## Exponential barrier lowering in a short gate-all-around cell

The ends of a memory cell in a vertical string raise the electrostatic potential in its channel. The derivation below finds the potential at the top of the electron barrier, and from it the dependence of the threshold voltage on gate length and drain voltage.

### Premises and conventions

The channel is a solid cylinder of radius $R$ and permittivity $\varepsilon_s$. Its axis is the $z$ axis, and the gate of the cell covers $0<z<L$. An insulating stack of total thickness $t$ and uniform permittivity $\varepsilon_i$ separates channel and gate. The elementary charge is $q>0$, and $\phi(r,z)$ is the electrostatic potential, so an electron has potential energy $-q\phi$. A minimum of the potential along the channel is therefore a maximum of the electron energy.

The model rests on these premises:

1. The cell is below threshold. Mobile charge is omitted, and the channel contains ionized acceptors of uniform density $N$.
2. The field in the insulator is radial. Trapped charge is fixed and uniform in angle and in $z$. The flat-band voltage $V_{FB}$ is the gate voltage at which both $\phi$ and $\partial\phi/\partial r$ vanish at $r=R$; it includes the effect of the trapped charge.
3. The radial profile is parabolic, $\phi(r,z)=\psi(z)+c(z)r^2$, and Poisson's equation is imposed on the axis.
4. The neighboring channel sections act as electron reservoirs that fix the axis potential at the cell ends: $\psi(0)=\psi_e$ and $\psi(L)=\psi_e+V_D$, with $V_D\ge 0$ measured from the source end.
5. Threshold is the gate voltage at which the minimum of $\psi$ reaches a fixed value $\psi_c$, independent of $L$ and $V_D$.

### The equation along the axis

In an insulator without charge, a radial field varies as $1/r$. The potential difference across it is thus proportional to

$$
\int_R^{R+t}\frac{dr}{r}=\ln\!\left(1+\frac{t}{R}\right).
$$

Fixed insulator charge adds a constant to the gate voltage required for a given surface potential and surface field, because electrostatics is linear. That constant is contained in $V_{FB}$. Continuity of the normal displacement at $r=R$ then gives

$$
\varepsilon_s\left.\frac{\partial\phi}{\partial r}\right|_{R}
=C_i\,[V_G-V_{FB}-\phi(R,z)],\qquad
C_i=\frac{\varepsilon_i}{R\ln(1+t/R)},
$$

where $C_i$ is a capacitance per channel surface area. Inserting the parabolic profile yields

$$
2\varepsilon_s cR=C_i\,(V_G-V_{FB}-\psi-cR^2),
$$

and hence

$$
c=\frac{C_i\,(V_G-V_{FB}-\psi)}{R(2\varepsilon_s+C_iR)}
=\frac{V_G-V_{FB}-\psi}{4\lambda^2},
$$

with

$$
\lambda^2=\frac{R(2\varepsilon_s+C_iR)}{4C_i}
=\frac{\varepsilon_sR^2}{2\varepsilon_i}\ln\!\left(1+\frac{t}{R}\right)+\frac{R^2}{4}.
$$

The radial part of the Laplacian acting on $cr^2$ is $4c$. Since the charge density is $-qN$, Poisson's equation on the axis reads $\psi''+4c=qN/\varepsilon_s$. Substituting $c$ gives

$$
\lambda^2\psi''=\psi-\psi_L,\qquad
\psi_L=V_G-V_{FB}-\frac{qN\lambda^2}{\varepsilon_s}.
$$

The constant $\psi_L$ is the solution without end effects. It follows the gate voltage with unit slope.

### The potential profile

Define $u=\psi-\psi_L$, $\ell=L/\lambda$, and the end values

$$
A=\psi_e-\psi_L,\qquad B=\psi_e+V_D-\psi_L .
$$

Both are taken positive: the ends lie above the long-cell potential. The equation becomes $\lambda^2u''=u$ with $u(0)=A$ and $u(L)=B$. Its solution is

$$
u(z)=\frac{A\sinh[(L-z)/\lambda]+B\sinh(z/\lambda)}{\sinh\ell}.
$$

Each hyperbolic sine satisfies the differential equation, and the end values follow by substitution. The solution is unique, because a difference of two solutions vanishes at $z=0$, so is proportional to $\sinh(z/\lambda)$, and can vanish at $z=L$ only if its coefficient is zero.

### The exact minimum

Writing the hyperbolic sines as exponentials gives $u=a e^{-z/\lambda}+b e^{z/\lambda}$, where

$$
a=\frac{Ae^{\ell}-B}{2\sinh\ell},\qquad
b=\frac{B-Ae^{-\ell}}{2\sinh\ell}.
$$

Suppose that

$$
A\cosh\ell>B,\qquad B\cosh\ell>A.
$$

Because $e^\ell>\cosh\ell$, both $a$ and $b$ are then positive. Completing the square gives

$$
u=\left(\sqrt a\,e^{-z/(2\lambda)}-\sqrt b\,e^{z/(2\lambda)}\right)^2+2\sqrt{ab}.
$$

The square vanishes at

$$
z_m=\frac{\lambda}{2}\ln\frac{a}{b}
=\frac{\lambda}{2}\ln\frac{Ae^\ell-B}{B-Ae^{-\ell}} .
$$

The condition $z_m>0$ is $a>b$, which is $A\cosh\ell>B$. The condition $z_m<L$ is $a<be^{2\ell}$, which is $B\cosh\ell>A$. The minimum therefore lies inside the cell under the two stated inequalities.

The product of the coefficients is

$$
ab=\frac{AB(e^\ell+e^{-\ell})-A^2-B^2}{4\sinh^2\ell}
=\frac{2AB\cosh\ell-A^2-B^2}{4\sinh^2\ell},
$$

so the minimum value is

$$
u_m=2\sqrt{ab}=\frac{\sqrt{2AB\cosh\ell-A^2-B^2}}{\sinh\ell}.
$$

### The long-cell limit

Factoring out the leading exponential in numerator and denominator gives

$$
u_m=2\sqrt{AB}\,e^{-\ell/2}\,
\frac{\sqrt{1-\left(\dfrac AB+\dfrac BA\right)e^{-\ell}+e^{-2\ell}}}{1-e^{-2\ell}} .
$$

For fixed positive $A$ and $B$, the last fraction tends to 1 as $\ell\to\infty$. Thus, for $L\gg\lambda$ and $(A/B+B/A)e^{-L/\lambda}\ll1$,

$$
\boxed{\;\psi_{\min}\simeq\psi_L+2\sqrt{AB}\,e^{-L/(2\lambda)}\;}
$$

The electron barrier is lowered by $q(\psi_{\min}-\psi_L)$ relative to a long cell. The factor 2 in the exponent's denominator has a direct origin. In the same limit

$$
z_m\simeq\frac L2+\frac\lambda2\ln\frac AB ,
$$

and at this point the two end contributions $Ae^{-z/\lambda}$ and $Be^{-(L-z)/\lambda}$ are equal, each being $\sqrt{AB}\,e^{-L/(2\lambda)}$. A positive $V_D$ makes $B>A$ and moves the barrier top toward the source end.

### Threshold roll-off

In a long cell, threshold occurs at $\psi_L=\psi_c$, which corresponds to

$$
V_{T\infty}=\psi_c+V_{FB}+\frac{qN\lambda^2}{\varepsilon_s}.
$$

In a short cell, the end contributions supply part of the potential, and threshold occurs at $\psi_L=\psi_c-s$. Since $\psi_L$ has unit slope in $V_G$,

$$
V_T=V_{T\infty}-s .
$$

Let $A_c=\psi_e-\psi_c>0$ and $B_c=A_c+V_D$. At threshold, the end values are $A=A_c+s$ and $B=B_c+s$, because lowering $\psi_L$ increases both. The threshold condition is $u_m=s$, so $s>0$.

Set $C=\cosh\ell$, $S=A_c+B_c$ and $P=A_cB_c$. Using $B-A=V_D$, the squared threshold condition is

$$
s^2(C^2-1)=2(C-1)(A_c+s)(B_c+s)-V_D^2 .
$$

Division by $C-1$ and collection of powers of $s$ give

$$
(C-1)s^2-2Ss-2P+\frac{V_D^2}{C-1}=0 .
$$

One quarter of the discriminant is

$$
S^2+2P(C-1)-V_D^2=4P+2P(C-1)=2P(C+1),
$$

where $S^2-V_D^2=4P$ was used. The roots are therefore

$$
s=\frac{S\pm\sqrt{2P(C+1)}}{C-1}.
$$

Assume $A_cC>B_c$. Since $B_c\ge A_c$, this implies $A_c^2+B_c^2<2PC$, or $S^2<2P(C+1)$. The root with the minus sign is then negative, and the plus sign gives the threshold. The assumption also keeps the minimum inside the cell at threshold, because $C>1$ implies $(A_c+s)C>B_c+s$.

With $C+1=2\cosh^2(\ell/2)$ and $C-1=2\sinh^2(\ell/2)$, the result is

$$
V_{T\infty}-V_T=s=
\frac{A_c+B_c+2\sqrt{A_cB_c}\,\cosh(\ell/2)}{2\sinh^2(\ell/2)} .
$$

Both $1/\sinh^2x$ and $\cosh x/\sinh^2x$ decrease with $x>0$. At fixed $\lambda$, $A_c$ and $V_D$, a shorter gate thus gives a lower threshold. This is threshold roll-off. For large $\ell$, expansion yields

$$
s=2\sqrt{A_cB_c}\,e^{-\ell/2}
+2(A_c+B_c)e^{-\ell}+O(e^{-3\ell/2}).
$$

The first term is the barrier formula evaluated at $\psi_L=\psi_c$. The second accounts for the increase of $A$ and $B$ when the gate voltage is reduced to the new threshold.

### Drain-induced lowering

At $V_D=0$, $B_c=A_c$, and the threshold shift simplifies to

$$
s_0=\frac{A_c}{\cosh(\ell/2)-1}.
$$

The additional threshold reduction caused by the drain is $s-s_0$:

$$
V_T(0)-V_T(V_D)=
\frac{V_D+2\left[\sqrt{A_c(A_c+V_D)}-A_c\right]\cosh(\ell/2)}
{2\sinh^2(\ell/2)} .
$$

It is positive for $V_D>0$. Its leading term for large $\ell$ is

$$
V_T(0)-V_T(V_D)\simeq
2\left[\sqrt{A_c(A_c+V_D)}-A_c\right]e^{-L/(2\lambda)} .
$$

Roll-off and drain-induced lowering therefore share the same leading exponential dependence on gate length.

### Numerical illustration

Consider a model cell whose drain end is at 1 V relative to its source end. The assumed geometry is $R=$ 6 nm, $t=$ 10 nm and $L=$ 40 nm. The assumed relative permittivities are 12 for the channel and 5 for the insulating stack. The source-end potential is assumed to lie $A_c=$ 0.4 V above the threshold value $\psi_c$, so $B_c=$ 1.40 V.

The formula for $\lambda$ gives 7.17 nm, and therefore $L/\lambda=$ 5.58. The condition $A_c\cosh\ell>B_c$ is satisfied.

First hold the gate voltage at the long-cell threshold, $\psi_L=\psi_c$. The exponential formula gives a barrier lowering, expressed as a potential, of 91.9 mV. The exact minimum of the profile gives 91.2 mV. The exponential formula is higher by 0.72 %. The barrier top lies at $z_m=$ 15.5 nm, on the source side of the cell center.

Now adjust the gate voltage to restore the threshold condition. The closed formulas and their leading exponential terms give:

| Threshold reduction | Closed formula (mV) | Leading term (mV) |
|---|---:|---:|
| Roll-off at zero drain voltage, $s_0$ | 55.8 | 49.1 |
| Additional drain-induced reduction | 50.9 | 42.8 |
| Total reduction, $s$ | 107 | 91.9 |

The total threshold reduction exceeds the barrier lowering at fixed $\psi_L=\psi_c$, because reducing the gate voltage raises both end values relative to $\psi_L$. For this model cell, the threshold with the drain voltage applied is 107 mV below that of a long cell with the same radial structure and trapped charge.

Gate length $L$ is varied in the plot of the threshold reduction, for $V_D=$ 1 V ($s$) and for zero drain voltage ($s_0$), with $R=$ 6 nm, $t=$ 10 nm, $A_c=$ 0.4 V and both permittivities held at the values above. On the logarithmic scale the two leading terms are parallel straight lines, the common factor $e^{-L/(2\lambda)}$. The closed formulas lie above them, clearly so in short cells, and approach them as the gate becomes longer.

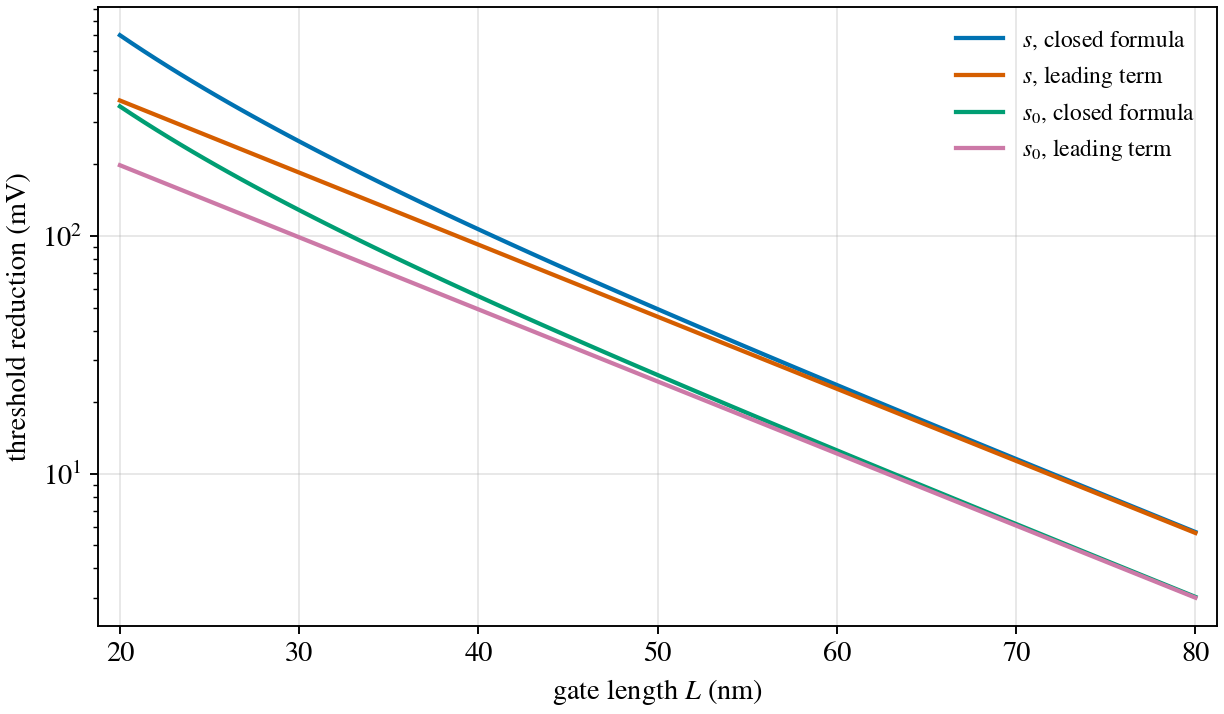

